# Appendix. Maximum electrostatic barrier between a sphere and a plate at unequal constant potentials

## A.1 System, conventions and result

A sphere of radius $R$ faces a plate that fills the half-space $z<0$. The liquid around it is a 1:1 electrolyte at temperature $T$, with $n_0$ ions of each sign per unit volume in the bulk. Units are SI, $e$ is the elementary charge, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute permittivity of the liquid. The potential $\psi$ is measured from the bulk liquid. At every separation the sphere is held at the uniform potential $\psi_1$ and the plate at $\psi_2$, and the interiors of both solids are free of field.

If $D$ is the distance of closest approach, the width of the gap at a distance $\rho$ from the axis is

$$h(\rho)=D+R-\sqrt{R^2-\rho^2}=D+\frac{\rho^2}{2R}+\frac{\rho^4}{8R^3}+\dots \tag{1}$$

Ions with a Boltzmann distribution carry the charge density $q=-2en_0\sinh(e\psi/k_BT)$. The linear theory keeps the first order in $e\psi/k_BT$, so that $q=-\varepsilon\kappa^2\psi$ and Poisson's equation becomes

$$\nabla^2\psi=\kappa^2\psi,\qquad \kappa^2=\frac{2e^2n_0}{\varepsilon k_BT}. \tag{2}$$

The interaction is calculated to leading order in the limit $\kappa R\to\infty$ at fixed $\kappa D>0$. The energy $U(D)$ is the reversible mechanical work needed to bring the sphere from infinity to the distance $D$. The force is $F=-dU/dD$, and a positive force is repulsive.

The two potentials are unequal and have the same sign. We use the abbreviations

$$x=e^{-\kappa D},\qquad A=\psi_1^2+\psi_2^2,\qquad s=\frac{2\psi_1\psi_2}{A}. \tag{3}$$

They satisfy

$$A(1\pm s)=(\psi_1\pm\psi_2)^2, \tag{4}$$

and therefore $0<s<1$.

**Result.** The sphere is repelled for $D>D^*$ and attracted for $D<D^*$, where

$$\kappa D^*=\ln\frac1s=\ln\frac{\psi_1^2+\psi_2^2}{2\psi_1\psi_2}. \tag{5}$$

At $D^*$ the energy reaches its maximum,

$$U^*=\pi\varepsilon R\left[(\psi_1+\psi_2)^2\ln(1+s)+(\psi_1-\psi_2)^2\ln(1-s)\right]. \tag{6}$$

Both expressions are unchanged when the potentials are exchanged or when both signs are reversed. Wherever the larger potential has to be told from the smaller, we take $\psi_1>\psi_2>0$.

## A.2 First derivation: stress in the gap

This route finds the pressure between two parallel planes, sums it over the curved gap to obtain the force, and integrates the force to obtain the barrier.

### Potential between parallel planes

Let a plane at $z=0$ have the potential $\psi_2$ and a plane at $z=h$ the potential $\psi_1$. Equation (2) reduces to $\psi''=\kappa^2\psi$, where a prime denotes $d/dz$. The solution with these boundary values is

$$\psi(z)=\frac{\psi_1\sinh\kappa z+\psi_2\sinh\kappa(h-z)}{\sinh\kappa h}. \tag{7}$$

Its slope at the lower plane is

$$\psi'(0)=\kappa\,\frac{\psi_1-\psi_2\cosh\kappa h}{\sinh\kappa h}. \tag{8}$$

### Pressure between the planes

In a liquid at rest the gradient of the pressure $p$ balances the electric body force:

$$\nabla p=-q\nabla\psi=\varepsilon\kappa^2\psi\nabla\psi .$$

Integration from the bulk, where $\psi=0$, shows that the pressure exceeds its bulk value by $\varepsilon\kappa^2\psi^2/2$. The electric field adds a Maxwell tension $\varepsilon\psi'^2/2$ along its own direction. The net force per unit area that pushes the planes apart is therefore

$$\Pi=\frac{\varepsilon}{2}\left(\kappa^2\psi^2-\psi'^2\right). \tag{9}$$

Its derivative is $\varepsilon\psi'(\kappa^2\psi-\psi'')=0$, so $\Pi$ may be evaluated at any height in the gap. At $z=0$, with Eq. (8),

$$\Pi=\frac{\varepsilon\kappa^2}{2}\,\frac{\psi_2^2\sinh^2\kappa h-(\psi_1-\psi_2\cosh\kappa h)^2}{\sinh^2\kappa h}.$$

Expanding the square and using $\cosh^2\kappa h-\sinh^2\kappa h=1$ gives

$$\Pi(h)=\frac{\varepsilon\kappa^2A}{2}\,\frac{s\cosh\kappa h-1}{\sinh^2\kappa h}. \tag{10}$$

### Force on the sphere

The Derjaguin approximation treats each ring of radius $\rho$ and width $d\rho$ as a piece of a planar gap of width $h(\rho)$. It keeps the parabolic part of Eq. (1), so that the area of the ring is $2\pi\rho\,d\rho=2\pi R\,dh$, and it extends the sum over rings to infinite $h$:

$$F(D)=2\pi R\int_D^\infty\Pi(h)\,dh. \tag{11}$$

The integral converges because $\Pi$ decays as $e^{-\kappa h}$. With $y=\kappa h$, an antiderivative of $\cosh y/\sinh^2y$ is $-1/\sinh y$, and one of $1/\sinh^2y$ is $-\coth y$. Hence

$$F=\pi\varepsilon\kappa RA\left[\frac{s}{\sinh\kappa D}-(\coth\kappa D-1)\right].$$

Since $1/\sinh\kappa D=2x/(1-x^2)$ and $\coth\kappa D-1=2x^2/(1-x^2)$, this is

$$F=2\pi\varepsilon\kappa RA\,\frac{x\,(s-x)}{1-x^2}. \tag{12}$$

For $0<x<1$ the force has the sign of $s-x$. It is repulsive for $x<s$, vanishes at $x=s$ and is attractive for $x>s$. Because $x=e^{-\kappa D}$, this proves Eq. (5).

### Work against the force

The energy is the integral of $F$ from $D$ to infinity. We substitute $t=e^{-\kappa D'}$ for the running distance $D'$, with $dD'=-dt/(\kappa t)$:

$$U=2\pi\varepsilon RA\int_0^x\frac{s-t}{1-t^2}\,dt .$$

The integrand has the partial fractions

$$\frac{s-t}{1-t^2}=\frac12\left[\frac{1+s}{1+t}-\frac{1-s}{1-t}\right],$$

and so

$$U=\pi\varepsilon RA\left[(1+s)\ln(1+x)+(1-s)\ln(1-x)\right]. \tag{13}$$

On approach, the work grows as long as the force is repulsive and falls once it is attractive. The maximum is therefore at $x=s$. Inserting this value in Eq. (13) and using Eq. (4) gives Eq. (6).

## A.3 Second derivation: induced charges from repeated reflections

This route builds the field of the sphere and plate from successive reflections, finds the charges that the two bodies induce on each other, and obtains the energy from a balance of work. An inequality then locates the maximum. No result of Section A.2 is used.

### Energy in terms of the charges

Let $Q_1$ and $Q_2$ be the charges on the sphere and the plate. The surface charge density is $\sigma=-\varepsilon\,\mathbf n\cdot\nabla\psi$, with the normal $\mathbf n$ pointing into the liquid.

At fixed $D$, raise both potentials from zero in proportion. Equation (2) is linear, so the charges grow in the same proportion, and the reversible work of charging is $\tfrac12(\psi_1Q_1+\psi_2Q_2)$. This is the free energy stored in the double layers.

Now bring the sphere in from infinity at fixed potentials, and let the charges change by $\Delta Q_1$ and $\Delta Q_2$. The stored free energy changes by $\tfrac12(\psi_1\Delta Q_1+\psi_2\Delta Q_2)$. The sources that maintain the potentials supply the work $\psi_1\Delta Q_1+\psi_2\Delta Q_2$. The mechanical work is the difference:

$$U=-\tfrac12\left(\psi_1\Delta Q_1+\psi_2\Delta Q_2\right). \tag{14}$$

### A family of decaying fields

For $n=0,1,2,\dots$ define

$$v_n^{\pm}=x^n\exp\left(\mp\kappa z-\frac{n\kappa\rho^2}{2R}\right). \tag{15}$$

A field $v_n^+$ decays upward from the plate, and a field $v_n^-$ decays downward from the sphere. With $w=n\kappa\rho^2/2R$, the Laplacian in cylindrical coordinates gives

$$\left(\nabla^2-\kappa^2\right)v_n^\pm=\kappa^2\,\frac{2n(w-1)}{\kappa R}\,v_n^\pm . \tag{16}$$

In the parabolic gap $0\leq z\leq D+\rho^2/2R$, Eq. (15) gives $v_n^+\leq e^{-w}$ for $n\geq1$ and $v_n^-\leq e^{-(n-1)w/n}\leq e^{-w/2}$ for $n\geq2$, so these fields are confined there to values of $w$ of order one. The fields $v_0^+$ and $v_1^-$ belong to the isolated bodies, as shown below. At fixed $n$ and $w$, the right side of Eq. (16) is of order $1/\kappa R$ relative to $\kappa^2v_n^\pm$.

The geometric corrections are of the same order. The quartic term of Eq. (1) adds $w^2/(2n\kappa R)$ to the exponent $n\kappa h$, and the squared tilt of the sphere's normal is $\rho^2/R^2=2w/(n\kappa R)$. To leading order, then, the fields (15) solve Eq. (2), the sphere is the surface $z=h=D+\rho^2/2R$, and its normal points along $-z$.

On the two surfaces the fields take the values

$$v_n^+=v_n^-=e^{-n\kappa h}\quad(z=0),\qquad v_{n-1}^+=v_{n+1}^-=e^{-n\kappa h}\quad(z=h). \tag{17}$$

These are the rules of reflection. A field $v_n^-$ that reaches the plate is cancelled there by $-v_n^+$. A field $v_{n-1}^+$ that reaches the sphere is cancelled there by $-v_{n+1}^-$.

### The reflection series

The isolated plate has the field $\psi_2e^{-\kappa z}=\psi_2v_0^+$. The isolated sphere has the field $\psi_1(R/r)e^{-\kappa(r-R)}$, where $r$ is the distance from its centre. In the gap, $R/r\to1$ and $r-R\to h-z$ to leading order, so this field becomes $\psi_1v_1^-$.

Each of these fields disturbs the potential of the other body. We cancel the disturbance by a reflection, cancel the disturbance which that reflection causes on the first body, and continue:

$$\psi=\psi_1\left(v_1^--v_1^++v_3^--v_3^++\dots\right)+\psi_2\left(v_0^+-v_2^-+v_2^+-v_4^-+\dots\right). \tag{18}$$

The series converges geometrically in the gap because $x<1$. By Eq. (17), on the plate all terms cancel in pairs except $\psi_2v_0^+=\psi_2$. On the sphere all cancel in pairs except $\psi_1v_1^-=\psi_1$. Both boundary conditions are met.

### Induced charges

On the plate, $\sigma_2=-\varepsilon\,\partial\psi/\partial z$. The unpaired term gives the charge of the isolated plate and drops out of $\Delta Q_2$. Each pair $v_n^--v_n^+$ has the derivative $2\kappa e^{-n\kappa h}$ at $z=0$. It enters Eq. (18) with the coefficient $\psi_1$ for odd $n$ and $-\psi_2$ for even $n\geq2$.

On the sphere, $\sigma_1=+\varepsilon\,\partial\psi/\partial z$, and the unpaired term belongs to the isolated sphere. Each pair $v_{n+1}^--v_{n-1}^+$ has the derivative $2\kappa e^{-n\kappa h}$ at $z=h$. Its coefficient is $-\psi_2$ for odd $n$ and $\psi_1$ for even $n\geq2$.

Every pair thus contributes a Gaussian patch of charge, whose integral is

$$\int_0^\infty e^{-n\kappa h}\,2\pi\rho\,d\rho=\frac{2\pi R}{\kappa}\,\frac{x^n}{n}. \tag{19}$$

The sums over odd and even $n$ follow from the power series of the logarithm:

$$S_o=\sum_{n=1,3,\dots}\frac{x^n}{n}=\frac12\ln\frac{1+x}{1-x},\qquad S_e=\sum_{n=2,4,\dots}\frac{x^n}{n}=-\frac12\ln(1-x^2). \tag{20}$$

The induced charges are

$$\Delta Q_1=-4\pi\varepsilon R\,(\psi_2S_o-\psi_1S_e),\qquad \Delta Q_2=-4\pi\varepsilon R\,(\psi_1S_o-\psi_2S_e). \tag{21}$$

Substitution in Eq. (14) gives

$$U=2\pi\varepsilon R\left[2\psi_1\psi_2S_o-(\psi_1^2+\psi_2^2)S_e\right]=2\pi\varepsilon RA\,(sS_o-S_e). \tag{22}$$

The odd terms couple one surface to the other and raise the energy when the signs are alike. The even terms couple each surface to its own reflection and lower the energy for either sign. Collecting the logarithms of Eq. (20),

$$U=\pi\varepsilon RA\left[(1+s)\ln(1+x)+(1-s)\ln(1-x)\right]. \tag{23}$$

### The maximum from an inequality

Regard $U$ as a function of $x$ and subtract its value at $x=s$:

$$\frac{U(x)-U(s)}{\pi\varepsilon RA}=(1+s)\ln\frac{1+x}{1+s}+(1-s)\ln\frac{1-x}{1-s}.$$

For positive $u\neq1$, $\ln u<u-1$. Both weights $1\pm s$ are positive, so for $x\neq s$

$$\frac{U(x)-U(s)}{\pi\varepsilon RA}<(x-s)+(s-x)=0. \tag{24}$$

The energy therefore has its global maximum at $x=s$. This is the position (5), and by Eq. (4) the value of Eq. (23) there is Eq. (6).

Equation (23) is a positive combination of two strictly concave functions of $x$, so it rises for $x<s$ and falls for $x>s$. Since $x$ increases as the gap closes, the sphere is repelled beyond $D^*$ and attracted inside it. This completes the second derivation.

## A.4 What each route assumes

### Premises common to both

1. **Linear screening.** The liquid is a uniform dielectric containing point ions in equilibrium with the bulk, and their charge density is taken to first order in $e\psi/k_BT$.
2. **Constant potentials.** Each surface keeps its uniform potential throughout the approach, and its charge adjusts accordingly.
3. **Geometry.** The bodies are a smooth rigid sphere and a plane, treated to leading order in $1/\kappa R$ at fixed $\kappa D$.
4. **One interaction.** $U$ is the double-layer energy alone, measured from infinite separation.

The second premise requires a reversal of charge. By Eq. (8), the charge density on the plate is

$$\sigma_2=\varepsilon\kappa\,\frac{\psi_2\cosh\kappa h-\psi_1}{\sinh\kappa h}, \tag{25}$$

which is negative where $\cosh\kappa h<\psi_1/\psi_2$. At the barrier, $\cosh\kappa D^*=\tfrac12(s+1/s)<1/s<\psi_1/\psi_2$. Equation (6) thus presupposes that the surface of lower potential can reverse its charge near the axis before the sphere reaches the barrier.

### Premises of the stress route

The first route assumes mechanical equilibrium of the liquid, with a stress made of the local pressure and the Maxwell stress. It takes the Derjaguin sum (11) as a premise: each ring feels the pressure of an infinite planar gap of its own width. It identifies $U$ with the work done against this force in a quasi-static approach.

The route needs no account of the work done by the sources of charge, because Eq. (9) depends on the field at the given separation. The constant potentials enter through the boundary values of Eq. (7).

### Premises of the reflection route

The second route assumes that charge is exchanged reversibly with sources at the fixed potentials, which fixes the sign of Eq. (14). It uses linearity twice, in the factor $\tfrac12$ of the charging work and in the superposition of reflections. It needs no expression for the stress.

In place of the Derjaguin sum, it assumes that the limit $\kappa R\to\infty$ may be taken in each reflection before the reflections are added. The residual in Eq. (16) grows as $n/\kappa R$, while the weight of the reflection falls as $x^n/n$. At the barrier $x=s$, and the sums (20) converge there because the potentials are unequal.

### Relation between the two sets

Since $v_n^--v_n^+=2e^{-n\kappa h}\sinh\kappa z$, the series (18) is geometric at each $\rho$. Its sum is the planar profile (7) with $h=h(\rho)$. The locally planar field that the first route assumes is therefore the leading-order field that the second route constructs. The agreement of Eqs. (13) and (23) shows in turn that the stress (9) and the work balance (14) define the same interaction.

## A.5 Consequences

**Dependence on salt.** Equation (6) does not contain $\kappa$. At fixed potentials, a change of electrolyte concentration moves the barrier, with $D^*\propto n_0^{-1/2}$, and leaves its height unchanged.

**Largest repulsive force.** Equation (11) gives $dF/dD=-2\pi R\,\Pi(D)$. By Eq. (10), the pressure changes from attractive to repulsive at $\cosh\kappa h=1/s$, that is, at $\kappa h_0=\ln(\psi_1/\psi_2)$. The force is greatest at $D=h_0$, which lies beyond $D^*$ because $1/s<\psi_1/\psi_2$. Setting $x=\psi_2/\psi_1$ in Eq. (12) gives

$$F_{\max}=2\pi\varepsilon\kappa R\,\psi_2^2. \tag{26}$$

**Bounds on the barrier.** Put $\lambda=\psi_2/\psi_1$, so that $0<\lambda<1$ and $s=2\lambda/(1+\lambda^2)$. At $x=s$ the sums (20) are $S_o=2\operatorname{artanh}\lambda$ and $S_e=2\operatorname{artanh}\lambda^2$. Because $U$ is stationary in $x$ there, Eq. (22) may be differentiated at fixed $x$:

$$\frac{\partial U^*}{\partial\psi_1}=8\pi\varepsilon R\psi_1\left(\lambda\operatorname{artanh}\lambda-\operatorname{artanh}\lambda^2\right)=8\pi\varepsilon R\psi_1\sum_{k=1}^\infty\frac{\lambda^{2k+2}-\lambda^{4k+2}}{2k+1}>0 .$$

At fixed $\psi_2$ the barrier therefore rises with $\psi_1$. For $\lambda\to1$, Eq. (6) tends to $4\pi\varepsilon R\psi_2^2\ln2$. For $\lambda\to0$, the bracket of Eq. (23) at $x=s$ is $s^2+O(s^4)$, and $As^2\to4\psi_2^2$. Hence

$$\ln2<\frac{U^*}{4\pi\varepsilon R\,\psi_2^2}<1. \tag{27}$$

The smaller potential fixes the barrier within these limits, whatever the value of the larger one.

## A.6 An alumina particle above a titania film

Take a model alumina particle at $\psi_1$ = +25 mV and a titania film at $\psi_2$ = +8 mV, at 298 K. The liquid is 1 mM HCl, treated as a fully dissociated 1:1 electrolyte. We assume a relative permittivity of 78 and a particle radius of 200 nm. The materials enter through the two prescribed potentials, and the results are those of the model.

The Debye length is $1/\kappa$ = 9.59 nm, so that $\kappa R$ = 20.9. The reduced potentials $e\psi/k_BT$ are 0.97 and 0.31. At the particle surface the Boltzmann charge density exceeds its linear form by 17 percent; the table uses the linear form, as Eq. (2) prescribes.

| Quantity | Equation | Value |
|---|---|---|
| $s$ | (3) | 0.581 |
| $\kappa D^*$ | (5) | 0.544 |
| Barrier position $D^*$ | (5) | 5.21 nm |
| Barrier height $U^*$ | (6) | 1.07 × 10⁻¹⁹ J |
| $U^*/k_BT$ | (6) | 26.1 |
| Lower and upper bounds on $U^*/k_BT$ | (27) | 18.7 and 27.0 |
| Largest repulsive force | (26) | 5.79 pN, at 10.9 nm |
| Charge density of the isolated film | (25), $h\to\infty$ | 0.576 mC/m² |
| Charge density of the film on the axis at $D^*$ | (25) | −1.99 mC/m² |

The two routes can be evaluated separately. Integrating Eq. (11) over distance and exchanging the order of integration gives $U^*=2\pi R\int_{D^*}^\infty(h-D^*)\,\Pi\,dh$, for which numerical quadrature yields 26.10 $k_BT$. The reflection series (22), cut off after $n=2$, $n=6$ and $n=20$, yields 24.49, 26.05 and 26.10 $k_BT$.

The barrier stands at 96.7 percent of the upper bound set by the film. Raising the particle potential by 2 mV increases it by 0.49 percent, whereas raising the film potential by the same amount increases it by 53 percent. In this model the electrostatic barrier to deposition is controlled by the titania film, the surface with the smaller potential.

The distance $D$ runs along the logarithmic axis of the figure, which shows the energy (13) for $\psi_1$ = 25 mV and two lower particle potentials, with $\psi_2$ = 8 mV, $R$ = 200 nm and $1/\kappa$ = 9.59 nm held fixed. As $\psi_1$ rises, the maximum moves outward, reaching $D^*$ = 5.21 nm at the highest potential. Its height grows only slightly and stays between the bounds (27) set by the film, 18.7 and 27.0 $k_BT$.

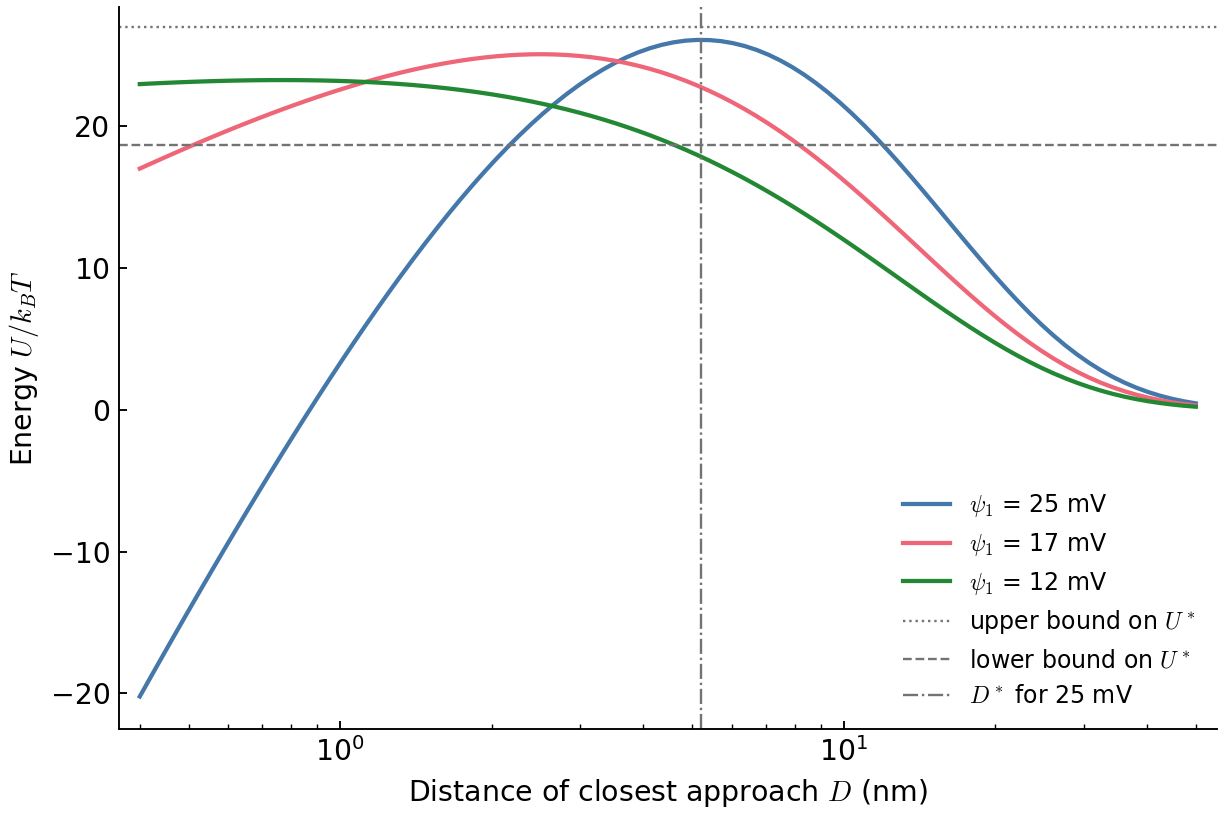

